Dear colleague,

Your dielectric and deuteron relaxation measurements probe the rotation of the same molecule through Legendre polynomials of different rank, $l=1$ and $l=2$. I derive here both correlation times for two models of the motion, Debye diffusion and jumps through a finite angle, and show how their ratio determines the jump angle. I then connect the two times to your observables and work one example for a model of heavy water.

I take the molecule to be rigid, and its orientation to be a classical, stationary random process in an isotropic liquid. Let $\mathbf u(t)$ be a unit vector fixed in the molecule. For $l\ge1$ and $t\ge0$, define
\begin{equation}
C_l(t)=\big\langle P_l\big(\mathbf u(0)\cdot\mathbf u(t)\big)\big\rangle ,\qquad
\tau_l=\int_0^\infty C_l(t)\,dt ,
\label{eq:def}
\end{equation}
where $P_l$ is the Legendre polynomial and the brackets denote the equilibrium average. Since $P_l(1)=1$, each $C_l$ starts at one.

\paragraph{Debye diffusion.}
The premise of the first model is that $\mathbf u$ diffuses on the unit sphere, with the same coefficient $D$ for rotation about every molecular axis. Its probability density, given the starting direction $\mathbf u_0$, obeys
\begin{equation}
\frac{\partial p}{\partial t}=D\,\nabla^2 p ,
\label{eq:diff}
\end{equation}
with $\nabla^2$ the Laplacian on the sphere. Multiply by $P_l(\mathbf u_0\cdot\mathbf u)$ and integrate over $\mathbf u$. The sphere has no boundary, so two integrations by parts move the Laplacian onto $P_l$ without surface terms. Legendre's equation gives $\nabla^2P_l=-l(l+1)P_l$, hence $dC_l/dt=-l(l+1)D\,C_l$ and
\begin{equation}
C_l(t)=e^{-l(l+1)Dt},\qquad \tau_l=\frac{1}{l(l+1)D},\qquad \frac{\tau_1}{\tau_2}=3 .
\label{eq:debye}
\end{equation}

To express $D$ through the viscosity $\eta$, treat the molecule as a sphere of radius $a$ in an incompressible Newtonian continuum, with creeping flow and no slip at the surface. When the sphere turns with angular velocity $\Omega$ about the polar axis, the Stokes equations are solved by the azimuthal flow $v=\Omega a^3\sin\theta/\rho^2$, where $\rho$ is the distance from the centre and $\theta$ the polar angle. The shear stress $\eta\rho\,\partial(v/\rho)/\partial\rho$ equals $-3\eta\Omega\sin\theta$ at the surface. With the lever arm $a\sin\theta$, the retarding torque is
\begin{equation}
\zeta\Omega=\int_0^\pi (3\eta\Omega\sin\theta)(a\sin\theta)\,2\pi a^2\sin\theta\,d\theta=8\pi\eta a^3\Omega ,
\end{equation}
which defines the friction coefficient $\zeta$. In an orienting potential $U$ the probability flux is $-D\nabla p-(p/\zeta)\nabla U$. It must vanish for the Boltzmann density $p\propto e^{-U/k_BT}$ at temperature $T$, and this requires $D=k_BT/\zeta$. Equation~\eqref{eq:debye} then gives
\begin{equation}
\tau_1=\frac{1}{2D}=\frac{4\pi\eta a^3}{k_BT},\qquad
\tau_2=\frac{1}{6D}=\frac{4\pi\eta a^3}{3k_BT}.
\label{eq:sed}
\end{equation}
The ratio 3 follows from Eq.~\eqref{eq:diff} alone, so you can test it without choosing a radius or a viscosity.

\paragraph{Finite jumps.}
The second model has three premises. The molecule keeps its orientation between instantaneous jumps. The jumps occur as a Poisson process with mean waiting time $\tau_j$. Each jump is a rotation $R(\mathbf n,\epsilon)$ through a fixed angle $0<\epsilon\le\pi$, about an axis $\mathbf n$ drawn uniformly from the sphere, independently of the jump times and of all earlier axes.

Let $\mathcal D^l(R)$ be the Wigner matrix, of dimension $2l+1$, that represents a rotation $R$. Its element $\mathcal D^l_{00}(R)$ is $P_l$ of the cosine of the angle between the $z$ axis and its rotated image. Choose $z$ along $\mathbf u(0)$. After $N$ jumps the total rotation is $R_N\cdots R_1$, and the representation property gives
\begin{equation}
P_l\big(\mathbf u(0)\cdot\mathbf u(t)\big)=\big[\mathcal D^l(R_N)\cdots\mathcal D^l(R_1)\big]_{00}.
\label{eq:product}
\end{equation}
Because the jumps are independent, the average of this product is the $N$th power of the matrix
\begin{equation}
A_l=\frac{1}{4\pi}\int \mathcal D^l\big(R(\mathbf n,\epsilon)\big)\,d\mathbf n .
\end{equation}

For any fixed rotation $Q$ we have $Q\,R(\mathbf n,\epsilon)\,Q^{-1}=R(Q\mathbf n,\epsilon)$, and $Q\mathbf n$ is uniformly distributed when $\mathbf n$ is. Thus $A_l$ commutes with every $\mathcal D^l(Q)$. The representation is irreducible, so by Schur's lemma $A_l$ is a number $\lambda_l$ times the unit matrix. We find this number from the trace. Quantising along $\mathbf n$ shows that $\mathcal D^l(R(\mathbf n,\epsilon))$ has the eigenvalues $e^{-im\epsilon}$, $m=-l,\dots,l$, whatever the axis. Summing the geometric series gives
\begin{equation}
\lambda_l=\frac{1}{2l+1}\sum_{m=-l}^{l}e^{-im\epsilon}
=\frac{\sin[(l+\tfrac12)\epsilon]}{(2l+1)\sin(\epsilon/2)} .
\label{eq:lambda}
\end{equation}

The average of Eq.~\eqref{eq:product} is therefore $\lambda_l^N$. Weighting it with the Poisson probability of $N$ jumps in the time $t$, we obtain
\begin{equation}
C_l(t)=\sum_{N=0}^\infty e^{-t/\tau_j}\frac{(t/\tau_j)^N}{N!}\,\lambda_l^N
=\exp\!\left[-(1-\lambda_l)\frac{t}{\tau_j}\right],
\label{eq:poisson}
\end{equation}
and the integral in Eq.~\eqref{eq:def} yields
\begin{equation}
\tau_l=\tau_j\left[1-\frac{\sin[(l+\tfrac12)\epsilon]}{(2l+1)\sin(\epsilon/2)}\right]^{-1}.
\label{eq:jump}
\end{equation}

Two consequences matter for your experiment. First, the position of $\mathbf u$ within the molecule has not entered, so the dipole axis and a bond direction have the same $C_l$ and may be compared directly. Second, both models give a single exponential at each rank. The shape of one correlation function therefore cannot distinguish them, and you need to compare two ranks.

In my convention $\epsilon$ is the rotation angle of the whole molecule. The vector $\mathbf u$ keeps its component $x=\mathbf n\cdot\mathbf u$ along the axis while its perpendicular part turns through $\epsilon$, so it is deflected by an angle $\beta$ with $\cos\beta=\cos\epsilon+(1-\cos\epsilon)x^2$. Since $x$ is uniform on $[-1,1]$, the same factor can be written as
\begin{equation}
\lambda_l=\int_0^1P_l\big(\cos\epsilon+(1-\cos\epsilon)x^2\big)\,dx .
\end{equation}
For $l=1$ this is $(1+2\cos\epsilon)/3$, in agreement with Eq.~\eqref{eq:lambda}.

To recover diffusion, expand the sum in Eq.~\eqref{eq:lambda} at fixed $l$. Odd powers of $m$ cancel, and $\sum_m m^2=l(l+1)(2l+1)/3$, so that
\begin{equation}
1-\lambda_l=\frac{l(l+1)}{6}\,\epsilon^2+O(\epsilon^4).
\end{equation}
When $\epsilon$ and $\tau_j$ tend to zero with $D=\epsilon^2/(6\tau_j)$ held fixed, Eq.~\eqref{eq:poisson} becomes Eq.~\eqref{eq:debye}.

\paragraph{The ratio of the two times.}
Put $s=\sin^2(\epsilon/2)$, so that $\cos\epsilon=1-2s$ and $\cos2\epsilon=1-8s+8s^2$. With $\lambda_1$ as above and $\lambda_2=(1+2\cos\epsilon+2\cos2\epsilon)/5$, we have
\begin{equation}
1-\lambda_1=\frac{4s}{3},\qquad 1-\lambda_2=4s-\frac{16s^2}{5}.
\label{eq:rates}
\end{equation}
Dividing the second expression by the first gives
\begin{equation}
r\equiv\frac{\tau_1}{\tau_2}=3-\frac{12}{5}\sin^2\frac{\epsilon}{2}.
\label{eq:ratio}
\end{equation}
The ratio falls monotonically from 3 in the limit of small jumps to $3/5$ at $\epsilon=\pi$. It passes through one at $\cos\epsilon=-2/3$, an angle of 131.8 degrees, and for larger jumps rank one decays faster than rank two. Being monotonic, Eq.~\eqref{eq:ratio} can be inverted to $s=5(3-r)/12$. Together with $\tau_j=(1-\lambda_1)\tau_1$, this gives both parameters of the model:
\begin{equation}
\cos\epsilon=\frac{5r-9}{6},\qquad \tau_j=\frac59\,(3-r)\,\tau_1 .
\label{eq:invert}
\end{equation}

Now let each jump draw its angle independently from a density $w(\epsilon)$, and denote averages over $w$ by a bar. The matrix $A_l$ is still a multiple of the unit matrix, so Eq.~\eqref{eq:poisson} holds with $\overline{\lambda_l}$ in place of $\lambda_l$. Averaging Eq.~\eqref{eq:rates} gives
\begin{equation}
r=3-\frac{12}{5}\,\frac{\overline{s^2}}{\overline{s}},\qquad \frac35\le r<3 .
\label{eq:bounds}
\end{equation}
The bounds follow from $0<s^2\le s$. No distribution of jump angles can thus produce a ratio above 3. If the angles are distributed, Eq.~\eqref{eq:invert} returns an effective angle whose $s$ equals $\overline{s^2}/\overline{s}$.

A jump that erases all memory of the orientation is a rotation drawn from the invariant measure of the rotation group, for which $w=(2/\pi)\sin^2(\epsilon/2)$. In this case
\begin{equation}
\overline{\lambda_l}=\frac{1}{(2l+1)\pi}\int_0^\pi\big[\cos l\epsilon-\cos(l+1)\epsilon\big]\,d\epsilon=0\qquad(l\ge1),
\end{equation}
and $\tau_l=\tau_j$ at every rank. A measured ratio of one is therefore compatible both with complete randomisation and with the fixed angle at which $\cos\epsilon=-2/3$.

Jumps through a fixed angle are compared with Debye diffusion ($r=3$) and complete randomisation ($r=1$) in the plot of $r=\tau_1/\tau_2$ against $\epsilon$, which follows Eq.~\eqref{eq:ratio} and holds for any $\tau_j$. The curve leaves the diffusion value quadratically and stays within a tenth of it up to 41 degrees, so small jumps are hard to tell from diffusion. It crosses the line of complete randomisation at 131.8 degrees and levels off at $3/5$.

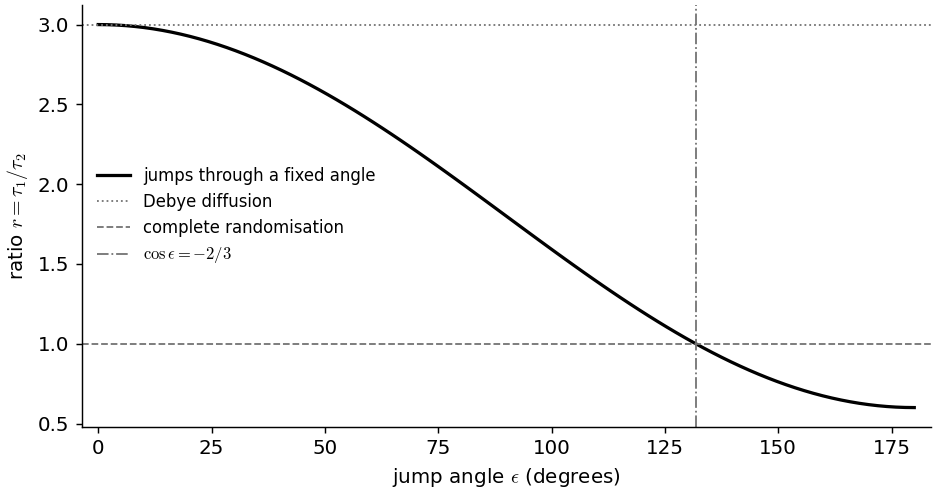

\paragraph{The deuteron measurement.}
I assume that the spin $I=1$ relaxes through its quadrupole coupling alone, with an axially symmetric field gradient along $\mathbf u$. Write $C_Q$ for the coupling constant in hertz and $\omega_Q=2\pi C_Q$. The coupling is
\begin{equation}
H_Q=\frac{\hbar\omega_Q}{4}\big[3(\mathbf I\cdot\mathbf u)^2-2\big].
\end{equation}
With $\omega_0$ the Larmor angular frequency, I require high field, $\omega_Q\ll\omega_0$, weak coupling, $\omega_Q\tau_2\ll1$, and high temperature, $\hbar\omega_0\ll k_BT$. If $\theta$ and $\phi$ are now the polar angles of $\mathbf u$ about the magnetic field, the matrix elements between Zeeman states are
\begin{equation}
\begin{aligned}
\langle1|H_Q|0\rangle=-\langle0|H_Q|{-1}\rangle&=\frac{3\hbar\omega_Q}{4\sqrt2}\sin\theta\cos\theta\,e^{-i\phi},\\
\langle1|H_Q|{-1}\rangle&=\frac{3\hbar\omega_Q}{8}\sin^2\theta\,e^{-2i\phi}.
\end{aligned}
\end{equation}
The isotropic averages of $\sin^2\theta\cos^2\theta$ and $\sin^4\theta$ are $2/15$ and $8/15$, so the mean squared moduli are $3/80$ and $3/40$ in units of $(\hbar\omega_Q)^2$. Each element is proportional to a spherical harmonic of rank two. By isotropy all five harmonics have the same normalised autocorrelation function, and the addition theorem identifies it as $C_2(t)$.

In second-order perturbation theory a transition rate is $2/\hbar^2$ times the mean squared modulus times the spectral density
\begin{equation}
J(\omega)=\int_0^\infty C_2(t)\cos\omega t\,dt=\frac{\tau_2}{1+\omega^2\tau_2^2}
\end{equation}
at the transition frequency. The single-quantum and double-quantum rates are thus $W_1=\tfrac{3}{40}\omega_Q^2J(\omega_0)$ and $W_2=\tfrac{3}{20}\omega_Q^2J(2\omega_0)$. The deviations $n_m$ of the populations from equilibrium obey $\dot n_{\pm1}=W_1(n_0-n_{\pm1})+W_2(n_{\mp1}-n_{\pm1})$. Subtracting these two equations shows that $n_1-n_{-1}$, which measures the deviation of the longitudinal magnetisation, decays at the rate
\begin{equation}
\frac1{T_1}=W_1+2W_2=\frac{3\omega_Q^2}{40}\big[J(\omega_0)+4J(2\omega_0)\big].
\label{eq:t1}
\end{equation}
In extreme narrowing, $\omega_0\tau_2\ll1$, this becomes
\begin{equation}
\frac1{T_1}=\frac{3\pi^2}{2}\,C_Q^2\,\tau_2 ,
\label{eq:narrow}
\end{equation}
and expansion of the two spectral densities gives the leading relative correction as $-\tfrac{17}{5}\omega_0^2\tau_2^2$.

\paragraph{The dielectric measurement.}
Let a weak electric field proportional to $e^{i\omega t}$ act along $z$, in a geometry without a depolarising field, and let $M_z$ be the sum of the permanent molecular dipole components along it. Classical linear response theory gives the orientational susceptibility $\chi$ as
\begin{equation}
\frac{\chi(\omega)}{\chi(0)}=1-i\omega\int_0^\infty\Phi(t)\,e^{-i\omega t}\,dt,\qquad
\Phi(t)=\frac{\langle M_z(0)M_z(t)\rangle}{\langle M_z^2\rangle}.
\end{equation}
I define the dielectric time as $\tau_D=\int_0^\infty\Phi\,dt$, which is the low-frequency slope of the loss $-\mathrm{Im}\,\chi/\chi(0)$ against $\omega$. If different molecules are uncorrelated, the cross terms in $\Phi$ vanish and $\Phi=C_1$. Then $\chi/\chi(0)=1/(1+i\omega\tau_1)$ and $\tau_D=\tau_1$. My premises for a single molecule do not fix the cross terms, so I write
\begin{equation}
\tau_D=\kappa\,\tau_1 ,
\end{equation}
where $\kappa$ is a further parameter, equal to one for uncorrelated dipoles. Equations~\eqref{eq:debye} and \eqref{eq:bounds} confine it to
\begin{equation}
\frac{\tau_D}{3\tau_2}\le\kappa\le\frac{5\tau_D}{3\tau_2},
\label{eq:kappa}
\end{equation}
with the lower end corresponding to diffusion.

\paragraph{An illustration for water.}
Take a model of liquid D$_2$O at 300 K, with the field gradient along the O--D bond, an assumed coupling constant of 250 kHz and an assumed viscosity of 0.001 Pa\,s. Suppose that one sample gives the made-up readings $T_1$ = 0.45 s, at a Larmor frequency of 60 MHz, and $\tau_D$ = 10 ps. The results below belong to this model and these readings.

On the extreme-narrowing branch, Eq.~\eqref{eq:narrow} gives $\tau_2$ = 2.40 ps. The leading correction from Eq.~\eqref{eq:t1} amounts to 2.8 parts per million, and the ratios $\omega_Q/\omega_0$, $\omega_Q\tau_2$ and $\hbar\omega_0/k_BT$ are each below $1/100$. The quotient $\tau_D/\tau_2$ is 4.16. It exceeds 3, so uncorrelated dipoles cannot account for these readings by isotropic diffusion or by any distribution of jump angles. Equation~\eqref{eq:kappa} requires $\kappa$ to lie between 1.39 and 6.94.

With an assumed $\kappa$ = 2, we have $\tau_1$ = 5 ps and $r$ = 2.08. Forcing the diffusion formulas~\eqref{eq:sed} on these times gives two different radii for the same sphere, 0.118 nm from rank one and 0.133 nm from rank two, in the proportion $(r/3)^{1/3}$. The jump model reproduces both times: Eq.~\eqref{eq:invert} gives a rotation through 76 degrees, with a mean waiting time of 2.55 ps.

With an assumed $\kappa$ = 1.5 instead, the same readings give $r$ = 2.78, an angle of 36 degrees and a waiting time of 0.83 ps, while at $\kappa$ = 1.39 they reproduce Debye diffusion. To obtain a jump angle from your two measurements, you therefore need an independent value of $\kappa$.